Initial rate and apparent activation energy for Gaussian barriers

PROBLEM

The traps of a gate oxide each hold one electron at time t = 0 and release it by thermal activation. Their barriers follow a Gaussian distribution of mean E₀ and standard deviation s.

(a) Express the initial emission rate per trap as an average over the barriers.
(b) Evaluate the average, and bound the effect of excluding negative barriers.
(c) Find the apparent activation energy and identify the traps that determine it.
(d) Find the error of a straight-line Arrhenius projection of the initial rate.
(e) Find a time interval over which the initial rate describes the emission.
(f) Evaluate the results for a model of electron traps in HfO₂ at 350 K.

PREMISES AND CONVENTIONS

T is the absolute temperature, k is the Boltzmann constant, and β = 1/(kT). The standard normal density, its cumulative distribution and its upper tail are

φ(u) = exp(−u²/2)/√(2π),
Φ(y) = ∫ φ(u) du, taken from −∞ to y,
Q(y) = 1 − Φ(y).

Because φ is even, Φ(−y) = Q(y), and the integral of φ from −y to ∞ equals Φ(y). Because dφ/du = −uφ(u), the integral of uφ(u) from y to ∞ equals φ(y). Three dimensionless quantities are used throughout:

x = E₀/s,   a = s/(kT),   z = x − a.

P1. The traps are independent. Each is filled at t = 0 and empties by first-order kinetics at constant temperature, and an emptied trap is not refilled.

P2. A trap with barrier E emits at the rate

w(E) = ν exp(−βE).   (1)

The attempt frequency ν is the same for all traps. Neither ν nor E depends on time or temperature. Any applied field is held fixed, and its effect is included in E.

P3. The barriers are distributed as a Gaussian of mean E₀ > 0 and standard deviation s > 0, restricted to E ≥ 0 and normalised again:

g(E) = φ((E − E₀)/s)/[s Φ(x)]   for E ≥ 0.   (2)

The substitution u = (E − E₀)/s turns the integral of the numerator into sΦ(x), so g integrates to 1. The same distribution is filled at t = 0 at every temperature. Angle brackets denote the average over g, with E running from 0 to ∞.

P4. The weight that the unrestricted Gaussian would contribute to the rate average from below zero energy is negligible. Part (b) shows that this holds for z ≫ 1 and bounds the error. P1 to P3 are used throughout, and each use of P4 is stated.

Let F(t) be the expected fraction of traps that have emitted by the time t. The initial mean rate r₀ is dF/dt at t = 0. The apparent activation energy is defined as the negative local slope of ln r₀ against β:

E_app = −d(ln r₀)/dβ = kT² d(ln r₀)/dT.   (3)

The two forms agree because dβ/dT = −1/(kT²). The unit in which a rate is expressed adds a constant to its logarithm and drops out of (3).

SOLUTION

(a) The initial rate as an average

By P1, the probability p that a trap of barrier E is still filled obeys dp/dt = −w(E)p with p(0) = 1. The solution is p = exp(−wt). The probability of having emitted is 1 − p, and its average over the barriers is

F(t) = ⟨1 − exp(−wt)⟩.   (4)

The time derivative of the quantity in brackets is w exp(−wt). For E ≥ 0 it lies between 0 and ν, so the dominated convergence theorem allows differentiation under the integral, and dF/dt = ⟨w exp(−wt)⟩. At t = 0 this becomes

r₀ = ⟨w⟩ = ν ⟨exp(−βE)⟩.   (5)

The initial rate is therefore the arithmetic mean of the rates of the individual traps.

Suppose that each emission shifts the threshold voltage of a transistor by the same temperature-independent amount. The mean shift is then proportional to F(t). The constant of proportionality drops out of the logarithmic derivative (3), so the magnitude of the initial drift of the threshold voltage has the same apparent activation energy as r₀.

(b) Evaluation of the average

Part (e) needs the same integral with 2β in place of β, so we calculate M(b) = ⟨exp(−bE)⟩ for a general b ≥ 0. The exponent of the integrand is −(E − E₀)²/(2s²) − bE. Write bE = bE₀ + b(E − E₀) and use the expansion

(E − E₀ + bs²)² = (E − E₀)² + 2bs²(E − E₀) + b²s⁴.

Dividing this expansion by 2s² and rearranging completes the square:

−(E − E₀)²/(2s²) − bE = −(E − E₀ + bs²)²/(2s²) − bE₀ + b²s²/2.   (6)

The last two terms do not contain E and come out of the integral as a factor. In what remains, substitute u = (E − E₀ + bs²)/s, so that dE = s du. The lower limit E = 0 becomes u = −(x − bs), and the integral of φ from there to ∞ is Φ(x − bs). Hence

M(b) = exp(−bE₀ + b²s²/2) Φ(x − bs)/Φ(x).   (7)

Set b = β, for which bs = a and x − bs = z. Equation (5) becomes

r₀ = r_G C,   with r_G = ν exp(−βE₀ + a²/2) and C = Φ(z)/Φ(x).   (8)

For an unrestricted Gaussian both the normalisation and the integral over u would extend over the whole real axis, and both factors Φ would be replaced by 1. Thus r_G is the mean rate of the unrestricted Gaussian, and C contains the whole effect of excluding negative barriers.

To bound C, note that Φ increases and z < x, so C < 1. Also Φ(x) < 1, so C > Φ(z) = 1 − Q(z). Together these give

0 < 1 − C < Q(z).   (9)

By (6), the integrand of the unrestricted rate average is a Gaussian of standard deviation s centred at

E* = E₀ − s²/(kT) = sz.

The share of its area that lies below E = 0 is Φ(−z) = Q(z). This is the weight named in P4. For z > 0 it has a simple bound. In the tail integral u/z ≥ 1, so inserting the factor u/z increases the integral:

Q(z) < (1/z) ∫ uφ(u) du, taken from z to ∞, which equals φ(z)/z.   (10)

P4 is therefore met when z ≫ 1, that is, when

E₀ − s²/(kT) ≫ s.

The condition E₀ ≫ s does not ensure this. At kT = s²/E₀ one has z = 0, and (8) gives C = 1/(2Φ(x)), which tends to 1/2 for large x. Since z increases with T, a temperature that satisfies P4 guarantees it at all higher temperatures for the same E₀ and s.

Under P4 we set C = 1 and obtain the first result:

r₀ = ν exp[−E₀/(kT) + s²/(2k²T²)].   (11)

By (9) and (10), this expression exceeds the rate of the restricted distribution by less than the fraction φ(z)/z of its own value. It is larger than the rate w(E₀) of a trap with the mean barrier by the factor exp(a²/2).

(c) The apparent activation energy

By P2 and P3, neither ν nor g depends on β. The derivative of exp(−βE) with respect to β is bounded in magnitude by E, which has a finite average, so (5) may be differentiated under the integral. This gives dr₀/dβ = −⟨Ew⟩, and (3) becomes

E_app = ⟨Ew⟩/⟨w⟩ = ∫ E h(E) dE,   with h(E) = g(E)w(E)/r₀,   (12)

where the integral runs from 0 to ∞. The function h is non-negative and integrates to 1. The product g(E)w(E) dE is the initial emission rate contributed by barriers in the interval dE, so h is the distribution of barriers among the traps that emit first. The apparent activation energy is the mean barrier of those traps.

Insert (1), (2) and (8) into h and apply (6) with b = β. The factors ν, exp(−βE₀ + a²/2) and Φ(x) cancel between numerator and denominator, leaving

h(E) = φ((E − E*)/s)/[s Φ(z)]   for E ≥ 0.   (13)

Weighting by the rate has moved the centre of the Gaussian down by s²/(kT) and has left its width parameter s unchanged.

To find the mean of h, put E = E* + su, with u running from −z to ∞. The constant term contributes E*, because h is normalised. The term in u contributes s/Φ(z) times the integral of uφ(u) from −z to ∞, and that integral is φ(−z) = φ(z). Therefore

E_app = E₀ − s²/(kT) + s φ(z)/Φ(z).   (14)

Direct differentiation checks this. From (8),

ln r₀ = ln ν − βE₀ + β²s²/2 + ln Φ(z) − ln Φ(x).

Here x does not depend on β, and dz/dβ = −s. The derivative of the right side is −E₀ + βs² − sφ(z)/Φ(z), and reversing its sign reproduces (14).

For z > 0 we have Φ(z) > 1/2, so the last term of (14) lies between 0 and 2sφ(z). Relative to E* = sz it is smaller than 2φ(z)/z, which tends to zero as z grows. Under P4 it is dropped, and the second result is

E_app = E₀ − s²/(kT).   (15)

The apparent activation energy lies below the mean barrier. It rises with temperature and approaches E₀ as T grows. Expression (15) would be negative for kT < s²/E₀, but there z < 0 and P4 is violated. The full expression (14) is positive at every temperature, since by (12) it is the mean of a density confined to E ≥ 0.

The apparent activation energy is plotted against temperature from both (14) and (15), for the assumed values E₀ = 1.0 eV and s = 0.08 eV of the model in part (f). Where z ≫ 1 the two curves coincide and rise towards the mean barrier, staying well below it over the range shown. They separate on cooling towards T = s²/(kE₀) = 74 K, where z = 0: there (15) passes through zero, while the full expression (14) remains positive.

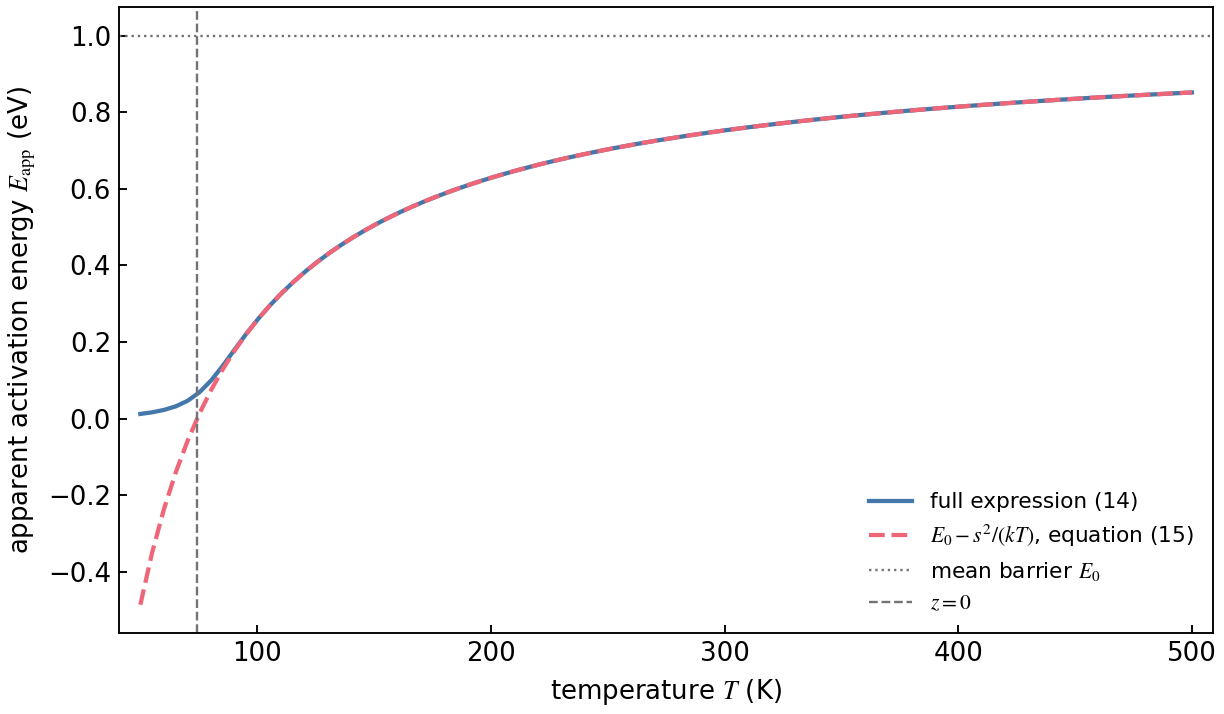

The apparent activation energy must be distinguished from the single barrier that reproduces the value of the rate with the true attempt frequency. Writing (11) as r₀ = ν exp(−βE_eff) defines

E_eff = E₀ − s²/(2kT).   (16)

This barrier depends on temperature, so the slope (3) contains an additional term:

E_app = d(βE_eff)/dβ = E_eff + β dE_eff/dβ = E_eff − s²/(2kT).

The slope is thus lowered from E₀ by twice as much as E_eff is.

An Arrhenius law that matches both the value and the slope of (11) at the temperature T has the form ν_app exp(−βE_app). Its prefactor follows from (11) and (15), with β²s² = a²:

ν_app = r₀ exp(βE_app) = ν exp(−βE₀ + a²/2 + βE₀ − a²) = ν exp(−a²/2).   (17)

The intercept of the tangent to the Arrhenius plot therefore gives a prefactor smaller than the attempt frequency.

(d) Straight-line projection in temperature

Let P4 hold at the lowest temperature considered, and hence at all of them. By (11), ln r₀ is a quadratic function of β with

d²(ln r₀)/dβ² = s².   (18)

The Arrhenius plot is a convex parabola. Take two different test temperatures T₁ and T₂, with the corresponding values β₁ and β₂. Equation (11) gives

ln r₀(β₁) − ln r₀(β₂) = −(β₁ − β₂)E₀ + s²(β₁² − β₂²)/2.

Dividing by −(β₁ − β₂) and using β₁² − β₂² = (β₁ − β₂)(β₁ + β₂) gives the activation energy of the straight line through the two points:

E₁₂ = E₀ − s²(β₁ + β₂)/2.   (19)

This is (15) evaluated at the mean of the two values of β.

The line projects the rate r_lin(β) = r₀(β₁) exp[−E₁₂(β − β₁)] to any other temperature. The difference ln r₀ − ln r_lin is a quadratic in β. Its leading coefficient is s²/2, and it vanishes at β₁ and at β₂. These three facts fix it, so that

r₀/r_lin = exp[(s²/2)(β − β₁)(β − β₂)].   (20)

At a temperature below both test temperatures, both differences in the exponent are positive. The straight line then underestimates the initial rate by the factor (20).

(e) Duration of the initial regime

For y ≥ 0, integrating the inequality exp(−y) ≤ 1 from 0 to y gives 1 − exp(−y) ≤ y. A second integration gives y − 1 + exp(−y) ≤ y²/2. Combined, these read

y − y²/2 ≤ 1 − exp(−y) ≤ y.

Put y = wt and average over the barriers. Averaging preserves inequalities, so (4) and (5) yield

r₀t [1 − t/(2τ)] ≤ F(t) ≤ r₀t,   with τ = ⟨w⟩/⟨w²⟩.   (21)

The second moment is ⟨w²⟩ = ν²M(2β), which by (7) equals

ν² exp(−2βE₀ + 2a²) Φ(x − 2a)/Φ(x).

Dividing (8) by this expression gives

τ = τ_G Φ(x − a)/Φ(x − 2a),   with τ_G = (1/ν) exp(βE₀ − 3a²/2).   (22)

The ratio of the two factors Φ exceeds 1, so τ > τ_G, and the lower bound in (21) remains true when τ_G replaces τ. For a chosen tolerance δ between 0 and 1, F(t) consequently falls short of r₀t by no more than the fraction δ throughout the interval

0 ≤ t ≤ t_δ,   with t_δ = 2δτ_G.   (23)

This guarantee does not require P4. From (8) and (22), r_G τ_G = exp(−a²). Since F ≤ r₀t < r_G t, the fraction of traps emptied at the end of the interval is less than 2δ exp(−a²).

(f) Numerical illustration

Consider a model of electron traps in an HfO₂ gate oxide at T = 350 K. Its assumed parameters are the standard deviation s = 0.08 eV, the mean barrier E₀ = 1.0 eV and the attempt frequency ν = 1.0 × 10¹³ per second. The values that follow belong to this model and are not measured properties of HfO₂.

The thermal energy is kT = 0.0302 eV, so that

x = 12.5,   a = 2.65,   z = 9.85.

First P4 is checked. The weight below zero energy in the rate average is Q(z) = 3.5 × 10⁻²³, which by (9) bounds the relative error of (11). The last term of (14) is 2.8 × 10⁻²³ eV. Both corrections are negligible, and (11) and (15) apply.

A trap with the mean barrier emits at the rate w(E₀) = 0.0399 per second. The spread of barriers multiplies this by exp(a²/2) = 33.7, and (11) gives

r₀ = 1.34 per second.

The centre of the rate-weighted distribution lies lower than E₀ by s²/(kT) = 0.212 eV, and (15) gives

E_app = 0.788 eV.

The barrier (16) that reproduces the value of the rate is E_eff = 0.894 eV, and the apparent prefactor (17) is ν_app = 2.97 × 10¹¹ per second.

Under P4 the density (13) is symmetric about E*, so the traps with barriers below E* supply half of the initial rate. Since E* lies a standard deviations below E₀, these traps make up the fraction Q(a) of the population, which is 0.40 percent.

For test temperatures T₁ = 400 K and T₂ = 450 K, equation (19) gives E₁₂ = 0.825 eV. The straight line through these two points projects an initial rate of 1.22 per second at 350 K. By (20), the initial rate of the model is higher than this by the factor 1.10.

With a tolerance δ = 0.01, equations (22) and (23) give τ_G = 6.55 × 10⁻⁴ seconds and t_δ = 1.31 × 10⁻⁵ seconds. The fraction of traps emptied by then is less than 1.76 × 10⁻⁵. Numerical integration of (4) at t_δ gives F/(r₀t) = 0.9934, which lies between 1 − δ and 1, as (21) requires.

At 350 K the model traps therefore begin to empty at a mean rate of 1.34 per second, with an apparent activation energy of 0.788 eV, which is 0.212 eV below their mean barrier.